# Gaussian diffraction peak of a dense misfit dislocation array

## Premises

A film fills $0<z<d$, with $z$ pointing from its free surface into the crystal, and $s=z/d$ is the relative depth. Film and substrate form one isotropic, linearly elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$. Straight dislocations with Burgers vector $\mathbf b$ run along $y$ in the interface $z=d$. Their positions are uncorrelated (a Poisson process), with $\rho$ lines per unit length. We write $N=\rho d$.

Scattering is kinematic and free of absorption, and we count the ensemble-averaged intensity of the film alone. The incident minus the outgoing wave vector is $\mathbf Q+\mathbf q$, where $\mathbf Q$ is a reciprocal-lattice vector of the film without dislocations and $|\mathbf q|\ll Q$. For a total displacement $\mathbf U$ we take the amplitude

$$\int e^{i\mathbf q\cdot\mathbf r+i\mathbf Q\cdot\mathbf U(\mathbf r)}\,d^3r .$$

The profile $p(q)$ is the intensity integrated over $q_y$ and $q_z$, as a function of $q\equiv q_x$, normalised to unit area.

## Problem 1. Average over the positions

Express $p(q)$ through the displacement $\mathbf u$ of a single dislocation at $x=0$.

*Predict first: do the phase factors of independent lines add or multiply?*

**Solution.** Integration over $q_y$ and $q_z$ selects pairs of points with equal $y$ and $z$. A second array running along $x$ displaces both points equally and drops out. For a pair separated by $x$, let $G(x,s)$ be the mean of $e^{i\mathbf Q\cdot[\mathbf U(x'+x)-\mathbf U(x')]}$. Then

$$p(q)=\int_0^1 ds\int\frac{dx}{2\pi}\,e^{iqx}\,G(x,s). \tag{1}$$

Put $\varphi=\mathbf Q\cdot\mathbf u$. One line contributes the phase difference $\Delta=\varphi(x'+x)-\varphi(x')$, where $x'$ is measured from that line. Displacements add, so phase factors multiply. In a length $L$, each line gives the mean factor $Y=L^{-1}\int e^{i\Delta}dx'$, and the number of lines is Poisson distributed:

$$G=\sum_{n=0}^\infty e^{-\rho L}\frac{(\rho L)^n}{n!}Y^n=e^{-\rho L(1-Y)} .$$

For $L\to\infty$,

$$\ln G=-\rho\int_{-\infty}^{\infty}\left(1-e^{i\Delta}\right)dx'. \tag{2}$$

## Problem 2. Take the dense limit

Find the profile of the layer at a fixed depth $s<1$ for $N\to\infty$.

*Predict first: does the width grow as $\rho$ or as $\sqrt\rho$?*

**Solution.** The field of one line is proportional to $b$, and its geometry contains the single length $d$. Hence

$$\varphi'\equiv\frac{\partial\varphi}{\partial x}=\frac{Qb}{d}\,\gamma(X,s),\qquad X=\frac xd .$$

The dimensionless function $\gamma$ depends on $\nu$ and on the directions of $\mathbf Q$ and $\mathbf b$. We take it to be bounded and integrable in $X$.

Expand (2) in $\Delta$. The linear term contains $\int\Delta\,dx'=x\Phi$, with $\Phi=\int\varphi'dx'$. For $|x|\ll d$ the quadratic term contains $\int\Delta^2dx'\to x^2\int\varphi'^2dx'$. Therefore

$$\ln G\simeq i\rho\Phi x-\tfrac12\sigma^2x^2,$$

$$\sigma^2=w^2F(s),\qquad w=Qb\sqrt{\frac\rho d},\qquad F(s)=\int\gamma^2\,dX. \tag{3}$$

This $G$ decays over $x\sim1/w=d/(Qb\sqrt N)$, so the condition $|x|\ll d$ holds at large $N$. The remainder of the expansion of $e^{i\Delta}$ is at most $|\Delta|^3/6$. Its contribution to $\ln G$ is bounded by

$$\frac{\rho|x|^3}{6}\int|\varphi'|^3dx'=\frac{|wx|^3}{6\sqrt N}\int|\gamma|^3dX,$$

which vanishes as $N\to\infty$ at fixed $wx$. By Lévy's continuity theorem the profile of the layer tends to the Fourier transform of the limiting $G$:

$$p_s(q)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(q-q_0)^2}{2\sigma^2}\right],\qquad q_0=-\rho\Phi. \tag{4}$$

The peak is Gaussian. Its shift grows as $\rho$ and its width as $\sqrt\rho$.

## Problem 3. Find the field of one line

From here on the reflection is symmetric: $\mathbf Q$ points along $z$, so $\varphi'=Qg$ with $g=\partial u_z/\partial x$. The screw component $b_y$ displaces along $y$ and does not enter. Find $\hat g(k)=\int g\,e^{-ikx}dx$ in the film.

*Predict first: how does the jump of the transformed gradient across the interface depend on $k$?*

**Solution.** Define $\mathbf b$ as the jump of $\mathbf u$, deeper side minus shallower side, across the half-plane $z=d$, $x>0$. Then $\mathbf V=\partial_x\mathbf u$ jumps by $\mathbf b\,\delta(x)$, and its transform jumps by $\mathbf b$ for every $k$. The field $\mathbf V$ obeys the same Navier equations as $\mathbf u$. Its tractions $\tau$ are continuous at $z=d$ and vanish at $z=0$.

Put $\kappa=3-4\nu$, $m=4(1-\nu)$ and $E=e^{-k\zeta+ikx}$, with $k>0$. The plane-strain solution that decays along a depth coordinate $\zeta$ is

$$V_z=(A+Bk\zeta)E,\qquad V_x=-i(A-\kappa B+Bk\zeta)E,$$

$$\tau_{zz}=-2\mu k\,[A-(1-2\nu)B+Bk\zeta]E,$$

$$\tau_{xz}=2i\mu k\,[A-2(1-\nu)B+Bk\zeta]E.$$

First solve for an unbounded medium, with $\zeta=z-d$, and continue to $\zeta<0$ by mirror symmetry. For $b_x$, the components $V_x$ and $\tau_{zz}$ are odd in $\zeta$ and the other two are even. For $b_z$, the odd ones are $V_z$ and $\tau_{xz}$. At $\zeta=0^+$ the odd traction vanishes and the odd component of $\mathbf V$ equals half the jump. This fixes $A$ and $B$.

Then add a second solution with $\zeta=z$, whose constants $A'$ and $B'$ cancel both tractions at the surface. With $t=kd$:

| Source | $B$ | $A$ | $B'$ | $A'-(1-2\nu)B'$ |
|---|---|---|---|---|
| $b_x$ | $-ib_x/m$ | $(1-2\nu)B$ | $B(2t-1)e^{-t}$ | $Bte^{-t}$ |
| $b_z$ | $b_z/m$ | $2(1-\nu)B$ | $-B(2t+1)e^{-t}$ | $-B(1+t)e^{-t}$ |

The sum in the film is $\hat g=-ib_xP_x-b_zP_z$, where

$$mP_j=\left[\alpha_j+(1-s)t\right]e^{-(1-s)t}+\left[\pm\alpha_j+(\kappa\pm s)t+2st^2\right]e^{-(1+s)t}. \tag{5}$$

Here $\alpha_x=1-2\nu$ and $\alpha_z=2-2\nu$. The upper sign belongs to $j=z$ and the lower to $j=x$.

At the surface, $P_x=te^{-t}$ and $P_z=(1+t)e^{-t}$. Transforming back and integrating over $x$ gives, up to a constant,

$$u_z(x,0)=-\frac1\pi\left[\frac{b_x}{1+X^2}+b_z\left(\arctan X+\frac{X}{1+X^2}\right)\right]. \tag{6}$$

## Problem 4. Evaluate the prefactor

Find $q_0$ and $F(s)$ for the symmetric reflection.

*Predict first: if half the lines have $+b_z$ and half $-b_z$, does the broadening cancel?*

**Solution.** At $t=0$ we have $P_x=0$ and $P_z=1$. Thus $\Phi=-Qb_z$ and $q_0=\rho Qb_z$ at every depth.

The $b_x$ part of $\hat g$ is imaginary and the $b_z$ part is real, so Parseval's theorem gives no cross term:

$$F(s)=\sum_{j=x,z}\frac{b_j^2}{b^2}\,\frac1\pi\int_0^\infty P_j^2\,dt. \tag{7}$$

Each term follows from $\int_0^\infty t^ne^{-\lambda t}dt=n!/\lambda^{n+1}$. At the surface,

$$F(0)=\frac{b_x^2+5b_z^2}{4\pi b^2}.$$

For independent populations of lines the logarithms (2) add. Equal densities of $+b_z$ and $-b_z$ therefore cancel the shift, while the variance keeps the value (3), with $\rho$ the total density.

Towards the interface, the square of the first term of (5) makes $F$ diverge, and the other contributions stay bounded:

$$F\simeq\frac{c}{1-s},\qquad c=\sum_{j=x,z}\frac{b_j^2}{b^2}\,\frac{2\alpha_j^2+2\alpha_j+1}{4\pi m^2}. \tag{8}$$

That term depends on $k(d-z)$, so near the interface $d-z$ replaces $d$ in the argument of Problem 2. The condition for a Gaussian layer profile there is $\rho(d-z)\gg1$.

## Problem 5. Add up the layers

Find the profile of the whole film and its full width at half maximum $\Delta q$.

*Predict first: which survives the depth average, the Gaussian shape or the scaling of the width?*

**Solution.** Since $|G|\le1$, dominated convergence lets us take the dense limit inside the depth integral of (1). With $v=(q-q_0)/w$,

$$p(q)=\frac{f(v)}{w},\qquad f(v)=\int_0^1\frac{e^{-v^2/2F(s)}}{\sqrt{2\pi F(s)}}\,ds. \tag{9}$$

The function $f$ contains neither $\rho$ nor $d$. It is even and falls monotonically with $|v|$, so $f(v_h)=f(0)/2$ has one positive root, and

$$\boxed{\Delta q=C\,Qb\sqrt{\frac{\rho}{d}},\qquad C=2v_h,\qquad \rho d\gg1.} \tag{10}$$

The scaling survives. For the symmetric reflection, $C$ is set by $\nu$ and the direction of $\mathbf b$.

The shape is a depth average of Gaussians with a common centre. At large $|v|$ the layers next to the interface dominate (9). Inserting (8), with $h=1-s$, gives

$$f(v)\simeq\int_0^\infty\sqrt{\frac{h}{2\pi c}}\;e^{-v^2h/2c}\,dh=\frac{c}{|v|^3}.$$

The limiting profile of the whole film thus has power-law wings.

## Problem 6. A relaxed InGaAs film on GaAs

Model an InGaAs film on GaAs(001), beyond its critical thickness, with $d$ = 500 nm. Assume a cubic lattice parameter $a$ = 0.57 nm, a Poisson ratio $\nu$ = 0.3 and a density $\rho$ = 0.04 nm⁻¹ in each of two orthogonal arrays. Assume lines along $\langle110\rangle$ with Burgers vectors of type $\tfrac a2\langle101\rangle$, a common sign of $b_x$ and both signs of $b_z$ equally frequent. All results belong to this model.

Find the width of the 004 peak and compare its shape with a Gaussian. Then find the density implied by a made-up angular width of 0.006 rad for the integrated profile $p(q)$.

*Predict first: does the angular width of $p(q)$ depend on the order of the symmetric reflection?*

**Solution.** Take $x\parallel[1\bar10]$, $y\parallel[110]$ and $z\parallel[001]$. Then $b=a/\sqrt2$ = 0.403 nm, with $|b_x|=b/2$ and $|b_z|=b/\sqrt2$. The reflection has $Q=8\pi/a$ = 44.1 nm⁻¹. Hence $N$ = 20, $w$ = 0.159 nm⁻¹, $q_0=0$ and $F(0)=11/(16\pi)$. Equations (3) and (7) give:

| $s$ | $F$ | $\sigma$ (nm⁻¹) |
|---|---|---|
| 0 | 0.219 | 0.0744 |
| 1/2 | 0.263 | 0.0815 |
| 3/4 | 0.342 | 0.0930 |
| 9/10 | 0.601 | 0.123 |

To check the dense limit at the surface, insert (6) into the unexpanded formula (2), with density $\rho/2$ for each sign of $b_z$. At $x=1/\sigma(0)$ numerical integration gives $-\ln|G|$ = 0.499, against the Gaussian value $1/2$.

Solving $f(v_h)=f(0)/2$ numerically gives $C$ = 1.25, so $\Delta q$ = 0.199 nm⁻¹. The Gaussian with the same height and half width is $f(0)\,2^{-(v/v_h)^2}$:

| $v/v_h$ | $f(v)/f(0)$ | Gaussian |
|---|---|---|
| 1/2 | 0.838 | 0.841 |
| 3/2 | 0.222 | 0.210 |
| 2 | 0.082 | 0.062 |
| 3 | 0.014 | 0.002 |

At these points the two differ by less than 1/30 of the peak height.

The layer width $\sigma$ changes little over the upper half of the film and rises steeply only near the interface, as the plot against $s$ shows for the 004 reflection with $d$ = 500 nm, $\rho$ = 0.04 nm⁻¹ and $\nu$ = 0.3. Most layers lie close to the horizontal line at 0.0846 nm⁻¹, the standard deviation of a Gaussian with full width at half maximum $\Delta q$, so the core of the peak is nearly Gaussian. The layers next to the interface, where $\sigma$ diverges as $w\sqrt{c/(1-s)}$, supply the power-law wings.

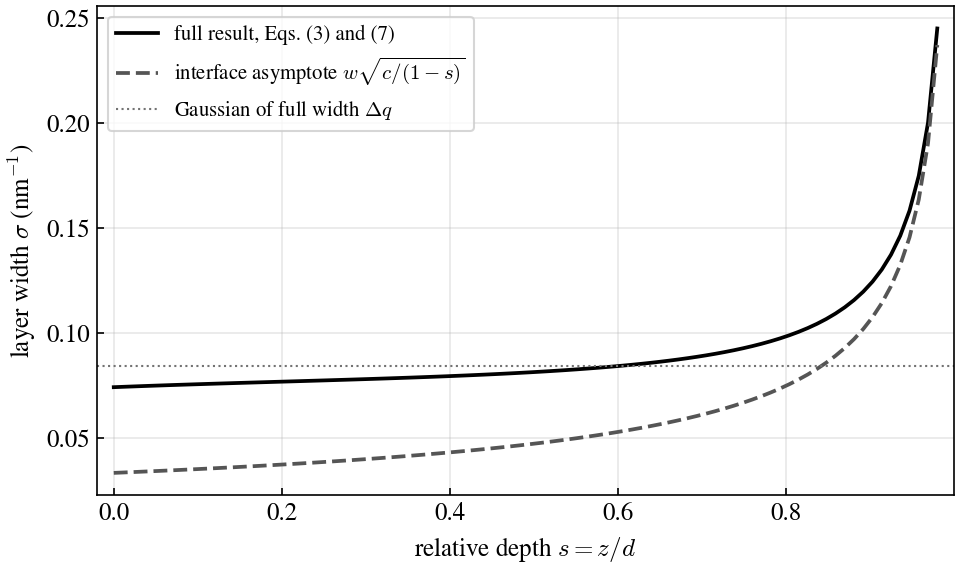

A rotation about $y$ through a small angle $\omega$ corresponds to $|q_x|=Q|\omega|$. The profile $p(q)$, integrated over $q_y$ and $q_z$ at fixed $q_x$, therefore has the angular width

$$\Delta\omega=\frac{\Delta q}{Q}=C\,b\sqrt{\rho/d},$$

which is independent of the order of the symmetric reflection. For the model film it is 0.00452 rad, or 0.259°.

Inverting the relation gives

$$\rho=d\left(\frac{\Delta\omega}{Cb}\right)^2 .$$

A width of 0.006 rad for this integrated profile implies $\rho$ = 0.0706 nm⁻¹ for uncorrelated lines. The corresponding $\rho d$ is 35.3, consistent with the premise $\rho d\gg1$.